# Cure shrinkage after gelation: stress and thinning in a bonded layer

**Student:** My silicone adhesive is nearly incompressible. How can it shrink at all?

**Lecturer:** Two volume changes are involved. Cure changes the volume that the material takes up when no stress acts on it. Incompressibility describes how little stress changes that volume. So a free piece can lose a volume fraction $s$ through cure and still have a large bulk modulus $K$.

**Student:** What is the claim for a layer between wafers?

**Lecturer:** Let $E$ be Young's modulus and $\nu$ Poisson's ratio. If the wafers can close vertically, the in-plane stress and the thickness strain are

$$\sigma=\frac{E s}{3(1-\nu)},\qquad \varepsilon_z=-\frac{s(1+\nu)}{3(1-\nu)} .$$

If rigid spacers hold the gap, the layer is in hydrostatic tension $p=Ks$. Tension and extension count as positive, and $s>0$ means loss of volume.

**Student:** I want the setup before I accept any of it.

**Lecturer:** The layer has thickness $h$ along $z$ and is bonded to two flat, rigid, parallel wafers that cannot move sideways. A frame surrounds it. The frame's inner wall stops the adhesive from moving normal to the wall but exerts no shear on it. In the closing case the frame carries no vertical load. In the spacer case it is also vertically rigid and fixes the gap. No outside load acts on the wafers. Strains are small and are measured from the gel point, where the stress is zero. The adhesive is linear and isotropic, with constant moduli, and $s$ is uniform and counts the shrinkage after gelation.

## First derivation: Hooke's law and force balance

**Lecturer:** Start with a free piece. Each edge scales by $(1-s)^{1/3}$, which is $1-s/3$ to first order. The free strain is therefore $-s/3$ in every direction. Stress adds an elastic strain, so the total strains are

$$\varepsilon_x=-\frac{s}{3}+\frac{\sigma_x-\nu(\sigma_y+\sigma_z)}{E},$$

and the same with the indexes permuted.

**Student:** Nothing moves sideways. Why is there a sideways stress?

**Lecturer:** Because the total strain is zero while the free strain is not. The elastic part has to make up the difference, $+s/3$, and that is a stretch.

Take the closing case and look for a uniform state. The wafers and the wall give $\varepsilon_x=\varepsilon_y=0$. Subtracting these two equations gives

$$0=\frac{(1+\nu)(\sigma_x-\sigma_y)}{E},$$

so $\sigma_x=\sigma_y=\sigma$. The wafer carries no outside load, and the frame does not push on it, so vertical balance gives $\sigma_z=0$. The lateral equation becomes

$$0=-\frac{s}{3}+\frac{(1-\nu)\sigma}{E}
\quad\Rightarrow\quad
\sigma=\frac{E s}{3(1-\nu)} .$$

**Student:** And the thickness? I would have guessed $-s/3$, the free value.

**Lecturer:** The lateral stretch adds a Poisson contraction:

$$\varepsilon_z=-\frac{s}{3}-\frac{2\nu\sigma}{E}
=-\frac{s}{3}\left(1+\frac{2\nu}{1-\nu}\right)
=-\frac{s(1+\nu)}{3(1-\nu)} .$$

Your guess is the case $\nu=0$. As $\nu\to 1/2$, the thickness strain tends to $-s$: the whole volume loss appears as thinning, because the area cannot change.

**Student:** Now put the spacers in.

**Lecturer:** All three total strains are now zero, and $\sigma_z$ is no longer prescribed. Subtracting the strain equations in pairs shows that the three normal stresses are equal. Call their common value $p$. Any one equation then reads

$$0=-\frac{s}{3}+\frac{(1-2\nu)p}{E}
\quad\Rightarrow\quad
p=\frac{E s}{3(1-2\nu)} .$$

Equal stresses $p$ on a piece without shrinkage give it the volume strain $3(1-2\nu)p/E$. The bulk modulus is the ratio of $p$ to that strain, so $K=E/[3(1-2\nu)]$ and $p=Ks$.

**Student:** Do the spacers raise the stress for every material?

**Lecturer:** Compare the in-plane values:

$$\frac{p}{\sigma}=\frac{1-\nu}{1-2\nu}=1+\frac{\nu}{1-2\nu}.$$

For $0<\nu<1/2$ the ratio exceeds one. At $\nu=0$ the in-plane stress is the same in both cases, and the spacers add only the vertical tension.

## Second derivation: minimum of the stored energy

**Student:** I could have made the same mistake in every line of that. Can you get there without starting from Hooke's law or setting $\sigma_z=0$?

**Lecturer:** Yes. Start from an energy. For small strains, an isotropic elastic body stores an energy per volume that is quadratic in two measures of strain: the change of volume and the change of shape. Let the total strains be $(a,a,e)$. Relative to the shrunken, stress-free piece, the elastic strains are $(a+s/3,\;a+s/3,\;e+s/3)$. Their sum is the elastic volume strain

$$\theta=2a+e+s .$$

Removing the mean leaves the shape change $(-q/3,-q/3,2q/3)$ with $q=e-a$. Its squares add up to $2q^2/3$. With bulk modulus $K$ and shear modulus $G$, the energy density is

$$w=\frac{K}{2}\theta^2+G\,\frac{2q^2}{3}
=\frac{K}{2}(2a+e+s)^2+\frac{2G}{3}(e-a)^2 .$$

**Student:** Where did the shrinkage go in the second term?

**Lecturer:** It cancels. Uniform shrinkage changes size and leaves shape alone, so $s$ enters through the volume term.

In the closing case $a=0$, and $e$ is free. No outside force does work, so equilibrium is the minimum of

$$w(e)=\frac{K}{2}(e+s)^2+\frac{2G}{3}e^2 .$$

Setting the derivative to zero gives

$$K(e+s)+\frac{4G}{3}e=0
\quad\Rightarrow\quad
e_*=-\frac{3K s}{3K+4G} .$$

The second derivative is $K+4G/3$, which is positive for $K,G>0$, so this is a minimum.

**Student:** Read it to me in words.

**Lecturer:** The volume term wants the gap to close by the full fraction $s$. The shape term wants no closure, because closing at fixed area distorts the material. The minimum lies between the two.

**Student:** But you tried uniform strains alone. Could a wavy displacement store less?

**Lecturer:** Add any further displacement $\mathbf v$ that the supports allow. The uniform state has the constant stresses $\sigma,\sigma,\sigma_z$ and no shear stress. By the divergence theorem, the energy change linear in $\mathbf v$ is

$$\sigma\oint (v_xn_x+v_yn_y)\,dA+\sigma_z\oint v_zn_z\,dA ,$$

where $\mathbf n$ is the outward normal. The first integral vanishes: the side wall blocks normal motion, and $n_x=n_y=0$ on the wafer faces. The second term vanishes in the closing case because the minimum over $e$ makes $\sigma_z=\partial w/\partial e=0$. It vanishes in the spacer case because $v_z=0$ on the faces. What remains is the quadratic energy of $\mathbf v$ itself, which cannot be negative for $K,G>0$. No wavy displacement stores less.

**Student:** You have a strain. I still need the lateral stress.

**Lecturer:** Cut out a block in thought and stretch it laterally by a further $\delta a$ in both directions. The tractions on its four sides do work $2\sigma\,\delta a$ per volume, and this equals the change of $w$. Hence

$$\sigma=\frac12\frac{\partial w}{\partial a}=K\theta-\frac{2G}{3}q,
\qquad
\sigma_z=\frac{\partial w}{\partial e}=K\theta+\frac{4G}{3}q .$$

At $a=0$ and $e=e_*$, the condition $\sigma_z=0$ gives $K\theta=-4Ge_*/3$. Therefore

$$\sigma=-2Ge_*=\frac{6GKs}{3K+4G} .$$

**Student:** That does not look like the first answer.

**Lecturer:** It uses other moduli. To translate, pull a bar without shrinkage by an axial stress $T$. Its axial strain is $T/E$, and its lateral strains are $-\nu T/E$. The two stress formulas say that the mean stress is $K\theta$ and that the axial stress minus the lateral stress is $2Gq$. For the bar this means

$$\frac{T}{3}=K\,\frac{(1-2\nu)T}{E},\qquad T=2G\,\frac{(1+\nu)T}{E},$$

so $K=E/[3(1-2\nu)]$ and $G=E/[2(1+\nu)]$. Then

$$K+\frac{4G}{3}=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)},$$

$$e_*=-\frac{Ks}{K+4G/3}=-\frac{s(1+\nu)}{3(1-\nu)},
\qquad
\sigma=-2Ge_*=\frac{Es}{3(1-\nu)} .$$

Both agree with the first derivation.

**Student:** And the spacers?

**Lecturer:** They set $e=0$ as well as $a=0$. Then $q=0$ and $\theta=s$, and the stress formulas give $\sigma=\sigma_z=Ks$. The shape is unchanged, so the shear modulus drops out.

## What each route assumes

**Student:** Are these really two arguments, or one in two costumes?

**Lecturer:** They share the physical model in the setup: small strains, linear isotropic response, constant moduli, uniform shrinkage, intact bonds and the stated supports. They differ in what they add to it.

| | Force balance | Energy |
|---|---|---|
| Material law | Hooke's law with a free strain $-s/3$ | quadratic stored energy, centred on the shrunken state |
| Closing condition | zero vertical stress | minimum over the gap |
| Uniform strain | assumed | shown to give the minimum |
| Moduli | $E$ and $\nu$, with nonzero denominators | $K>0$ and $G>0$ |

**Student:** My adhesive stiffens while it shrinks. Which route survives?

**Lecturer:** Constant moduli were a premise of both, so both need a new material law. Suppose that Hooke's law holds for each small increment, with the current $E$ and a constant $\nu$. The force balance then applies to increments:

$$d\sigma=\frac{E\,ds}{3(1-\nu)},\qquad d\varepsilon_z=-\frac{(1+\nu)\,ds}{3(1-\nu)} .$$

The thinning formula is unchanged, because $E$ does not enter it. If $E$ rises from zero in proportion to the shrinkage so far, integration gives half the stress that the final $E$ would give in the constant-modulus formula.

## A nearly incompressible model layer

**Student:** Put numbers in. I suspect the two cases differ by a small factor.

**Lecturer:** Take a model silicone with constant moduli: an assumed bulk modulus of 1 GPa, an assumed shear modulus of 0.5 MPa and an assumed shrinkage of 1 percent after gelation. The gap is 20 µm. The translation formulas give $E=$ 1.50 MPa and $\nu=$ 0.49975.

| Quantity | Free to close | Rigid spacers |
|---|---|---|
| In-plane stress | 9.99 kPa | 10 MPa |
| Vertical stress | 0 | 10 MPa |
| Loss of gap | 200 nm | 0 |

The in-plane stresses differ by a factor of 1001.

**Student:** Same adhesive, same shrinkage. What makes that factor?

**Lecturer:** In terms of $K$ and $G$ it is

$$\frac{p}{\sigma}=\frac{3K+4G}{6G}=\frac{K}{2G}+\frac23 .$$

With closure allowed, the layer meets the volume loss mainly by changing shape, which costs shear stiffness. With the gap fixed, it has to stretch in volume, which costs bulk stiffness. At fixed $G$ and $s$, letting $K\to\infty$ sends $\sigma$ to the finite value $2Gs$, while $p=Ks$ grows without bound.

The in-plane stress with rigid spacers is plotted against that in a layer free to close, as $K$ varies at fixed $G=$ 0.5 MPa and $s=$ 1 percent. The two are close when $K$ is comparable to $G$, but they separate as $K$ grows: the closing stress levels off at $2Gs$, while the spacer stress keeps rising in proportion to $K$. The right-hand edge is the model layer, with $K=$ 1 GPa.

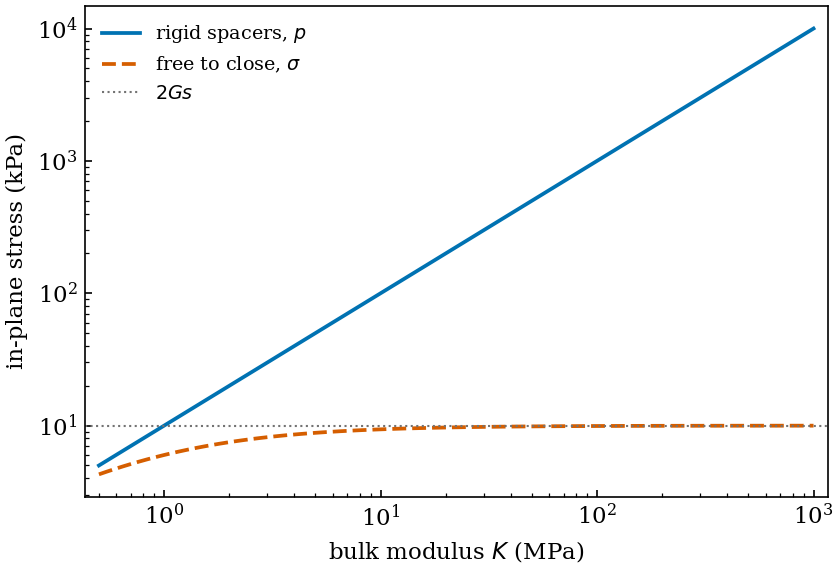

**Student:** Then I can take $E$ and a rounded $\nu$ from my notes and compute $K$.

**Lecturer:** Try it. Keep $E$, but write $\nu=$ 0.499. The closing stress becomes 9.978 kPa instead of 9.993 kPa. The spacer stress becomes 2.50 MPa instead of 10 MPa. The small difference $1-2\nu$ stands in the denominator of the second formula, so a small error in $\nu$ changes it strongly. For the spacer case, use $K$ directly.

**Student:** What if the spacers give a little?

**Lecturer:** With $a=0$, the vertical stress is linear in the gap strain:

$$\sigma_z=Ks+\left(K+\frac{4G}{3}\right)e .$$

It falls from $Ks$ at $e=0$ to zero at $e=e_*$. If the gap closes by half of the free closure, here 99.9 nm, half of the vertical tension is gone.

**Student:** And while they hold, what do the spacers feel?

**Lecturer:** Compression. The adhesive pulls the wafers together, and the spacers push them apart. If the spacers cover a fraction $f$ of the wafer area and the adhesive covers the rest, vertical balance gives their mean compressive stress:

$$p_s=\frac{1-f}{f}\,Ks .$$

For a model layout with $f=$ 0.2, this is 40 MPa.